\section*{Tsu--Esaki formula for the gate current}

\subsection*{1. Premises and conventions}

Electrode 1 (emitter) fills the space left of a gate insulator, electrode 2 (collector) the space right of it. The axis $z$ is normal to the layers and points from 1 to 2.

\begin{enumerate}
\item Each electrode is uniform and has one parabolic, isotropic conduction band of mass $m$, with two spin states and one valley. The band edges are $U_1$ and $U_2$.
\item The layers are uniform in the plane, so the transverse wave vector $\mathbf k_t$ is conserved. Electrons cross without inelastic scattering.
\item The transverse mass is $m$ in every layer. The normal mass $m_z(z)$ equals $m$ in the electrodes and may differ in the insulator.
\item States arriving from electrode $i$ are filled by the Fermi function $f_i$ with Fermi level $E_{Fi}$. Both electrodes have temperature $T$.
\end{enumerate}

All energies share one zero. The elementary charge $q$ is positive. $J$ is the conventional current density from 2 to 1, so it is positive for a net electron flow from 1 to 2. $\mathcal T$ denotes transmission.

\subsection*{2. Separation of the motion}

Insert $\Psi=e^{i\mathbf k_t\cdot\mathbf r_t}\psi(z)$ into the effective-mass equation. By premise 3 the transverse kinetic energy is the same constant in every layer,
\begin{equation}
E_t=\frac{\hbar^2k_t^2}{2m},\qquad E_{\rm tot}=E+E_t ,
\end{equation}
and what remains is
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m_z}\frac{d\psi}{dz}\right)+U(z)\psi=E\psi .
\end{equation}
This equation contains the normal energy $E$ but not $\mathbf k_t$. Hence the transmission is a function $\mathcal T(E)$. Here $E$ includes the potential energy: in electrode $i$,
\begin{equation}
E=U_i+\frac{\hbar^2k_i^2}{2m},\qquad v_i=\frac{\hbar k_i}{m}=\frac1\hbar\frac{dE}{dk_i}.
\end{equation}

\subsection*{3. Equal transmission in both directions}

For $E>\max(U_1,U_2)$ there are two scattering states. The one arriving from the left is
\begin{equation}
\psi_1=\begin{cases}e^{ik_1z}+r\,e^{-ik_1z}&\text{in electrode 1}\\ t\,e^{ik_2z}&\text{in electrode 2,}\end{cases}
\end{equation}
and the one arriving from the right is
\begin{equation}
\psi_2=\begin{cases}t'e^{-ik_1z}&\text{in electrode 1}\\ e^{-ik_2z}+r'e^{ik_2z}&\text{in electrode 2.}\end{cases}
\end{equation}
Both solve the same equation with the same $E$, so
\begin{equation}
W=\frac{1}{m_z}\left(\psi_1\frac{d\psi_2}{dz}-\frac{d\psi_1}{dz}\psi_2\right)
\end{equation}
does not depend on $z$. Its values are $-2ik_1t'/m$ in electrode 1 and $-2ik_2t/m$ in electrode 2. Therefore
\begin{equation}
k_1t'=k_2t .
\end{equation}
Transmission is the ratio of transmitted to incident flux:
\begin{equation}
\mathcal T_{1\to2}=\frac{k_2}{k_1}|t|^2,\qquad
\mathcal T_{2\to1}=\frac{k_1}{k_2}|t'|^2=\frac{k_2}{k_1}|t|^2 .
\end{equation}
The two are equal and are written $\mathcal T(E)$. Flux conservation for $\psi_1$ gives $1-|r|^2=\mathcal T$, so $0\le\mathcal T\le1$.

If $E$ lies between the two band edges, the wave decays in the electrode with the higher edge. Its flux vanishes there, and since flux is independent of $z$ it vanishes everywhere. So $\mathcal T(E)=0$ for $E<E_0$, where
\begin{equation}
E_0=\max(U_1,U_2).
\end{equation}

\subsection*{4. Sum over states}

With two spins, the states arriving from electrode 1 carry the particle flux density
\begin{equation}
\Phi_{1\to2}=2\int\frac{d^2k_t}{(2\pi)^2}\int_0^\infty\frac{dk_1}{2\pi}\,v_1\,\mathcal T(E)\,f_1(E+E_t).
\end{equation}
Since $v_1\,dk_1=dE/\hbar$, the velocity cancels the one-dimensional density of states:
\begin{equation}
\Phi_{1\to2}=2\int\frac{d^2k_t}{(2\pi)^2}\int_{E_0}^\infty\frac{dE}{2\pi\hbar}\,\mathcal T(E)\,f_1(E+E_t).
\end{equation}
The same steps for electrode 2 give the opposite flux, with $f_1$ replaced by $f_2$ and the same $\mathcal T(E)$. The net current density is
\begin{equation}
J=q(\Phi_{1\to2}-\Phi_{2\to1})=\frac{q}{\pi\hbar}\int_{E_0}^\infty dE\,\mathcal T(E)\int\frac{d^2k_t}{(2\pi)^2}\,(f_1-f_2).
\end{equation}

The band is isotropic in the plane, so
\begin{equation}
\frac{d^2k_t}{(2\pi)^2}\;\to\;\frac{2\pi k_t\,dk_t}{(2\pi)^2}=\frac{m}{2\pi\hbar^2}\,dE_t .
\end{equation}
This gives
\begin{equation}
J=\frac{qm}{2\pi^2\hbar^3}\int_{E_0}^\infty dE\,\mathcal T(E)\int_0^\infty dE_t\,\big[f_1(E+E_t)-f_2(E+E_t)\big].
\end{equation}

\subsection*{5. Supply function}

The inner integral is elementary, because
\begin{equation}
\frac{1}{1+e^{(E+E_t-E_{Fi})/k_BT}}
=\frac{d}{dE_t}\left[-k_BT\ln\left(1+e^{-(E+E_t-E_{Fi})/k_BT}\right)\right].
\end{equation}
The bracket vanishes as $E_t\to\infty$. The lower limit leaves
\begin{equation}
S_i(E)=\int_0^\infty f_i(E+E_t)\,dE_t=k_BT\ln\left(1+e^{(E_{Fi}-E)/k_BT}\right).
\end{equation}
The difference $S_1-S_2$ is the logarithm of a ratio, and the result follows:
\begin{equation}
\boxed{\;J=\frac{qmk_BT}{2\pi^2\hbar^3}\int_{E_0}^{\infty}\mathcal T(E)\,
\ln\frac{1+e^{(E_{F1}-E)/k_BT}}{1+e^{(E_{F2}-E)/k_BT}}\;dE\;}
\end{equation}
The integral converges, since $\mathcal T\le1$ and $0<S_i\le k_BT\,e^{(E_{Fi}-E)/k_BT}$. The bound on $S_i$ uses $\ln(1+y)\le y$.

\subsection*{6. Consequences}

\textbf{Sign.} For $E_{F1}=E_{F2}$ the logarithm is zero and $J=0$. For $E_{F1}>E_{F2}$ it is positive and $J\ge0$.

\textbf{Low temperature.} Put $a=E_{Fi}-E$. For $a>0$,
\begin{equation}
S_i=a+k_BT\ln\left(1+e^{-a/k_BT}\right)\to a\qquad(T\to0),
\end{equation}
and for $a\le0$, $0<S_i\le k_BT\ln2\to0$. So with fixed Fermi levels and fixed $\mathcal T(E)$,
\begin{equation}
J_0=\frac{qm}{2\pi^2\hbar^3}\int_{E_0}^\infty\mathcal T(E)\,\big[\max(E_{F1}-E,0)-\max(E_{F2}-E,0)\big]\,dE .
\end{equation}

\textbf{Small bias.} Let $E_{F2}=E_F$ and $E_{F1}=E_F+qV$. At $V=0$ the logarithm vanishes, so the change of $\mathcal T$ with bias does not enter the first derivative. With $\partial S_1/\partial E_{F1}=f_1(E)$ the conductance per area is
\begin{equation}
\left.\frac{dJ}{dV}\right|_{V=0}=\frac{q^2m}{2\pi^2\hbar^3}\int_{E_0}^\infty\mathcal T(E)\,f(E)\,dE .
\end{equation}

\textbf{Emission over a barrier.} Let $\mathcal T=0$ below an energy $E_b>E_0$ and $\mathcal T=1$ above it. Write $Y=e^{-(E_b-E_{F1})/k_BT}$. From $y-y^2/2\le\ln(1+y)\le y$ for $y\ge0$,
\begin{equation}
k_BT\left(Y-\frac{Y^2}{4}\right)\le\int_{E_b}^\infty\ln\left(1+e^{(E_{F1}-E)/k_BT}\right)dE\le k_BT\,Y .
\end{equation}
To leading order in $Y$ the emitter term is therefore
\begin{equation}
J_{1\to2}=A\,T^2e^{-(E_b-E_{F1})/k_BT},\qquad A=\frac{qmk_B^2}{2\pi^2\hbar^3}=\frac{4\pi qmk_B^2}{h^3},
\end{equation}
which is Richardson's law for the mass $m$.

\subsection*{7. Illustration: accumulated n-type silicon under a thin oxide}

\textbf{Model.} The oxide is 2 nm thick, the temperature is 300 K and the gate is positive, so electrons pass from the silicon to the gate. The accumulated surface is represented by a uniform electrode of assumed isotropic mass 0.3 $m_e$, whose Fermi level lies an assumed $\zeta=$ 0.1 eV above its band edge. The gate is an electrode with the same band and the same $\zeta$. With the emitter edge as energy zero and a drop $V=$ 1 V across the oxide,
\begin{equation}
U_1=0,\quad U_2=-qV,\quad E_{F1}=\zeta,\quad E_{F2}=\zeta-qV,\quad E_0=0 .
\end{equation}
Both electrodes are given the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). It exceeds $qV$. Emitter valence states lie at or below minus the gap and gate conduction states at or above $-qV$, so energy conservation forbids elastic transfer between them.

\textbf{Transmission.} The oxide has an assumed barrier $\phi=$ 3 eV above the emitter edge and an assumed normal mass $m_b=$ 0.5 $m_e$. Its thickness is $d$, and its potential falls linearly, $U(z)=\phi-qVz/d$. For $E<\phi-qV$ the whole oxide is forbidden, and the model takes the WKB exponential with unit prefactor:
\begin{equation}
\mathcal T(E)=\exp\left[-\frac2\hbar\int_0^d\sqrt{2m_b\left(\phi-\frac{qVz}{d}-E\right)}\,dz\right].
\end{equation}
The integrand is the square root of a linear function, so
\begin{equation}
\mathcal T(E)=\exp\left\{-\frac{4d\sqrt{2m_b}}{3\hbar qV}\left[(\phi-E)^{3/2}-(\phi-qV-E)^{3/2}\right]\right\}.
\end{equation}
At the emitter Fermi level this gives $\mathcal T(\zeta)=$ 1.86 × 10⁻¹⁰.

\textbf{Upper limit.} The integral is stopped at $E_m=$ 1.5 eV, which lies below $\phi-qV$. Since $\mathcal T\le1$, the omitted part is at most
\begin{equation}
\int_{E_m}^\infty\ln\left(1+e^{(\zeta-E)/k_BT}\right)dE\le k_BT\,e^{(\zeta-E_m)/k_BT},
\end{equation}
a fraction 2.3 × 10⁻¹⁵ of the retained integral.

\textbf{Current.} The boxed formula gives
\begin{center}
$J=$ 0.00432 A/cm$^2$.
\end{center}
The low-temperature expression, with the same Fermi levels and the same $\mathcal T(E)$, gives $J_0=$ 0.00332 A/cm$^2$. The thermal spread of the supply function thus raises the model current by a factor 1.30. These currents belong to the model with its assumed masses, barrier and Fermi energy.

The current density per unit normal energy, $dJ/dE$, is plotted against $E$ at 300 K and in the low-temperature limit, with $d=$ 2 nm, $V=$ 1 V, $\zeta=$ 0.1 eV, $\phi=$ 3 eV and the masses $m=$ 0.3 $m_e$ and $m_b=$ 0.5 $m_e$ held fixed. The areas under the curves are $J$ and $J_0$. The low-temperature curve ends at the emitter Fermi level, whereas the curve at 300 K continues beyond it in a thermal tail.

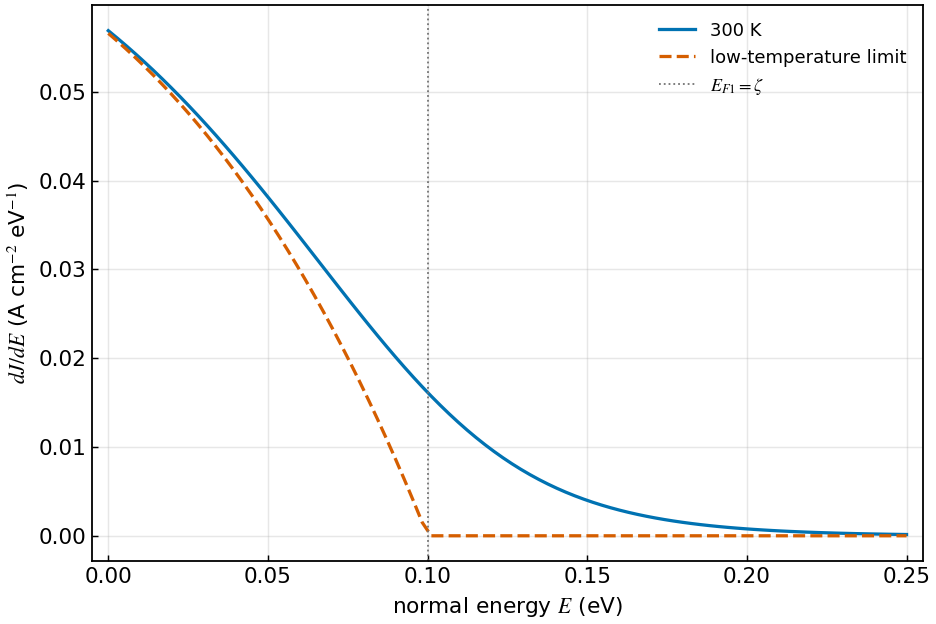

